# Synchroniser failure rate with thermal noise

Thermal noise can decide which way a metastable latch falls. Averaged over asynchronous data, however, it leaves the probability of being unresolved unchanged when the initial voltage is spread evenly over a range much wider than the noise. Two derivations below prove this and bound the correction for a finite range.

## The latch model

A jamb latch is a pair of cross-coupled inverters. It is reset, then set by a pull-down path that conducts while clock and data are both high. Time $t$ starts when the clock falls and closes this path.

Let $v_1$ and $v_2$ be the node voltages measured from the metastable point. Take equal node capacitances $C$ to ground, equal transconductances $g_m$ and zero output conductance. With noise currents $i_1$ and $i_2$,

$$C\dot v_1=-g_m v_2+i_1,\qquad C\dot v_2=-g_m v_1+i_2 .$$

Subtraction gives, for $v=v_1-v_2$,

$$\dot v=\frac{v}{\tau}+\xi(t),\qquad \tau=\frac{C}{g_m},\qquad \xi=\frac{i_1-i_2}{C}.$$

Without noise, the sign of $v(0)$ decides the final state, so $v=0$ is the separatrix. The linear equation is applied at every $v$.

The noise currents are independent, white and Gaussian, with zero mean and $\langle i_k(t)i_k(t')\rangle=2\gamma kTg_m\,\delta(t-t')$, where $\gamma$ is the noise factor. The variances of the two currents add, so

$$\langle\xi(t)\xi(t')\rangle=2D\,\delta(t-t'),\qquad D=\frac{2\gamma kTg_m}{C^2}.$$

**Initial voltage.** Let $\theta$ be the time by which a rising data edge leads the arrival that would leave the latch exactly balanced. Near balance, $v(0)=V_0=K\theta$ with a constant slope $K$. Asynchronous data make $\theta$ uniform over a clock period. Edges with $|K\theta|\le A$ therefore give $V_0$ a constant density on $[-A,A]$,

$$\rho_0=\frac{1}{2A}.$$

Edges outside this aperture are taken to be resolved by time $t$.

**Failure.** The latch is unresolved at time $t$ if $|v(t)|<V_r$. Define the input-referred half-width

$$w=V_r e^{-t/\tau},$$

and take $w<A$. Without noise, $v(t)=V_0e^{t/\tau}$, so the condition is $|V_0|<w$ and its probability is $P_0=w/A$.

The claim to be proved is

$$P=\frac{w}{A}(1-\delta),\qquad 0\le\delta\le\varepsilon,$$

where $\varepsilon$ is the probability that the input-referred noise exceeds $A-w$ in magnitude. As the range becomes wide compared with the noise and with $w$, $\varepsilon\to0$ and $P/P_0\to1$.

## Route 1: fix the noise, then average

Multiply the equation for $v$ by $e^{-t/\tau}$ and integrate from zero:

$$v(t)=e^{t/\tau}(V_0+N),\qquad N=\int_0^t e^{-t'/\tau}\xi(t')\,dt' .$$

All noise up to time $t$ thus acts as one voltage $N$ added to the initial voltage. It has zero mean. Its variance follows from the delta correlation:

$$\sigma^2=2D\int_0^t e^{-2t'/\tau}dt'=D\tau\left(1-e^{-2t/\tau}\right)=\frac{2\gamma kT}{C}\left(1-e^{-2t/\tau}\right).$$

The latch is unresolved if $|V_0+N|<w$. Now fix $N=n$. Because $V_0$ and $N$ are independent, $V_0$ is still uniform on $[-A,A]$. The unresolved starting voltages are

$$-n-w<V_0<-n+w .$$

Noise has moved this interval but has not changed its length $2w$. Two cases follow:

- If $|n|\le A-w$, the whole interval lies in the range, and the conditional probability is $2w\rho_0=w/A$.
- If $|n|>A-w$, part or all of the interval lies outside, and the conditional probability is between $0$ and $w/A$.

Averaging over $n$ gives

$$P=\frac{w}{A}(1-\delta),\qquad 0\le\delta\le\Pr(|N|>A-w).$$

This is the claim. Since $N$ has zero mean, Chebyshev's inequality also gives

$$\delta\le\frac{\sigma^2}{(A-w)^2},$$

which does not use the shape of the noise distribution.

## Route 2: follow the probability density

Let $p(v,t)$ be the probability density of $v$. For drift $v/\tau$ and the white noise $\xi$, it obeys the Fokker–Planck equation

$$\frac{\partial p}{\partial t}=-\frac{1}{\tau}\frac{\partial(vp)}{\partial v}+D\frac{\partial^2p}{\partial v^2}.$$

The mechanism is visible for a density that does not depend on $v$. Its second derivative vanishes, so the noise term drops out, leaving $dp/dt=-p/\tau$. The density falls as $e^{-t/\tau}$ with or without noise.

For the finite range, remove the exponential expansion by setting

$$u=ve^{-t/\tau},\qquad p(v,t)=e^{-t/\tau}q(u,t).$$

The two sides of the Fokker–Planck equation become

$$e^{-t/\tau}\left(-\frac{q}{\tau}+\frac{\partial q}{\partial t}-\frac{u}{\tau}\frac{\partial q}{\partial u}\right)
=-\frac{e^{-t/\tau}}{\tau}\left(q+u\frac{\partial q}{\partial u}\right)+De^{-3t/\tau}\frac{\partial^2q}{\partial u^2}.$$

The drift terms cancel:

$$\frac{\partial q}{\partial t}=De^{-2t/\tau}\frac{\partial^2q}{\partial u^2}.$$

Use the new clock $S(t)=D\tau(1-e^{-2t/\tau})$, for which $dS/dt=2De^{-2t/\tau}$. Then

$$\frac{\partial q}{\partial S}=\frac12\frac{\partial^2q}{\partial u^2}.$$

This is the heat equation. Its bounded solution starting from $\rho_0$ on $[-A,A]$ and zero elsewhere is

$$q=\frac{1}{4A}\left[\operatorname{erf}\frac{A-u}{\sqrt{2S}}+\operatorname{erf}\frac{A+u}{\sqrt{2S}}\right].$$

At the separatrix,

$$q(0,t)=\frac{1}{2A}\operatorname{erf}\frac{A}{\sqrt{2S}},$$

which tends to the noise-free value $\rho_0$ when $A/\sqrt S\to\infty$.

The unresolved probability is the integral of $q$ over $|u|<w$. Differentiation gives

$$\frac{\partial q}{\partial u}=\frac{e^{-(A+u)^2/(2S)}-e^{-(A-u)^2/(2S)}}{2\sqrt{2\pi S}\,A},$$

which is negative for $u>0$. As $q$ is even in $u$, it lies between $q(w,t)$ and $q(0,t)$ throughout the interval. Moreover, $q(0,t)<\rho_0$, and because erf increases,

$$q(w,t)\ge\frac{1}{2A}\operatorname{erf}\frac{A-w}{\sqrt{2S}} .$$

Multiplying these bounds by the width $2w$ yields

$$P=\frac{w}{A}(1-\delta),\qquad 0\le\delta\le\operatorname{erfc}\frac{A-w}{\sqrt{2S}} .$$

The last expression is the probability that a zero-mean Gaussian voltage of variance $S$ exceeds $A-w$ in magnitude. This is the claim again.

## From probability to MTBF

Let $f_c$ be the clock frequency and $f_d$ the mean rate of rising data edges. The aperture extends over a time $A/K$ on each side of $\theta=0$, so a data edge falls in it with probability

$$p_a=f_c\,\frac{2A}{K}.$$

The mean failure rate is

$$\lambda=f_d\,p_a\,P=T_wf_cf_d\,e^{-t/\tau}(1-\delta),\qquad T_w=\frac{2V_r}{K}.$$

The range $A$ has cancelled from the leading factor. With MTBF defined as $1/\lambda$,

$$\mathrm{MTBF}=\frac{e^{t/\tau}}{T_wf_cf_d}\,\frac{1}{1-\delta}.$$

The noise-free MTBF is the same expression with $\delta=0$. The comparison is made at equal $g_m$: a change of $g_m$ with temperature would alter $\tau$, and hence both values.

## A model latch at high temperature

Take $T=$ 400 K, $f_c=$ 1 GHz, $f_d=$ 100 MHz and a resolution time $t=$ 300 ps. The assumed model parameters are $C=$ 2 fF, $g_m=$ 200 µA/V, $\gamma=$ 1, $V_r=$ 100 mV, $A=$ 20 mV and $K=$ 5 mV/ps.

| Quantity | Model value |
|---|---:|
| Time constant $\tau$ | 10 ps |
| Input-referred noise $\sigma$ | 2.35 mV |
| Ratio $A/\sigma$ | 8.51 |
| Half-width $w$ | 9.36 × 10⁻¹⁵ V |
| Gaussian bound on $\delta$ | 1.73 × 10⁻¹⁷ |
| Chebyshev bound on $\delta$ | 0.0138 |
| Noise-free MTBF | 2.67 × 10⁶ s, or 30.9 days |

Noise does change the fate of an individual event. Without it, a latch starting exactly at $V_0=0$ never resolves. With it, the probability that this latch is unresolved at time $t$ is

$$\Pr(|N|<w)=\operatorname{erf}\frac{w}{\sqrt2\,\sigma},$$

which is 3.18 × 10⁻¹² here. Every starting voltage with $|V_0|<w$ is unresolved at time $t$ without noise and loses probability in this way. Those with $|V_0|>w$ are resolved without noise and gain probability, because noise can bring $V_0+N$ into the interval $(-w,w)$. The uniform density makes gain and loss cancel, apart from the edge correction $\delta$.

Weak and strong noise, at $T=$ 40 K and 400 K, are compared through the probability that a latch starting at $V_0$ is unresolved at the shorter time $t=$ 40 ps, with $g_m$ and the other model parameters unchanged. Without noise this probability would be 1 between the vertical lines at $V_0=\pm w$, where $w=$ 1.83 mV, and 0 outside them. Stronger noise lowers the curve in the middle and raises it farther out, but the area under the full curve remains $2w$.

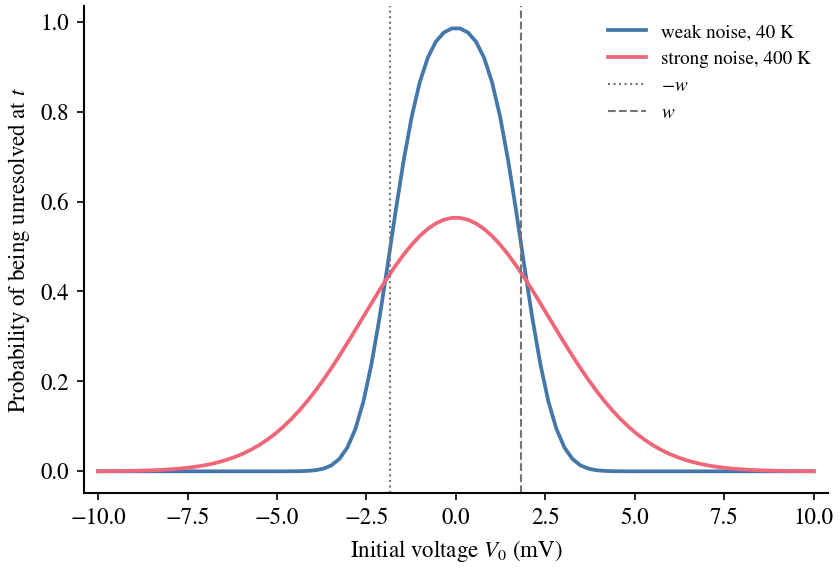

## What each route assumes

Both routes use linear dynamics, a uniform $V_0$ on $[-A,A]$ and noise independent of $V_0$. Both judge the latch by its voltage at the single instant $t$. The failure rate $\lambda$ also takes events outside the aperture as resolved.

**Route 1** needs no white or Gaussian noise for its interval argument. Its Chebyshev bound requires $N$ to have zero mean and finite variance. For coloured noise, the variance of $N$ must be calculated from the actual correlation function; the formula for $\sigma^2$ above uses white noise.

**Route 2** assumes white Gaussian noise, which gives the Fokker–Planck equation its constant diffusion term. In return, it supplies the full density and the tighter Gaussian bound. It also shows the cause of the invariance locally: diffusion has no effect where the density is flat.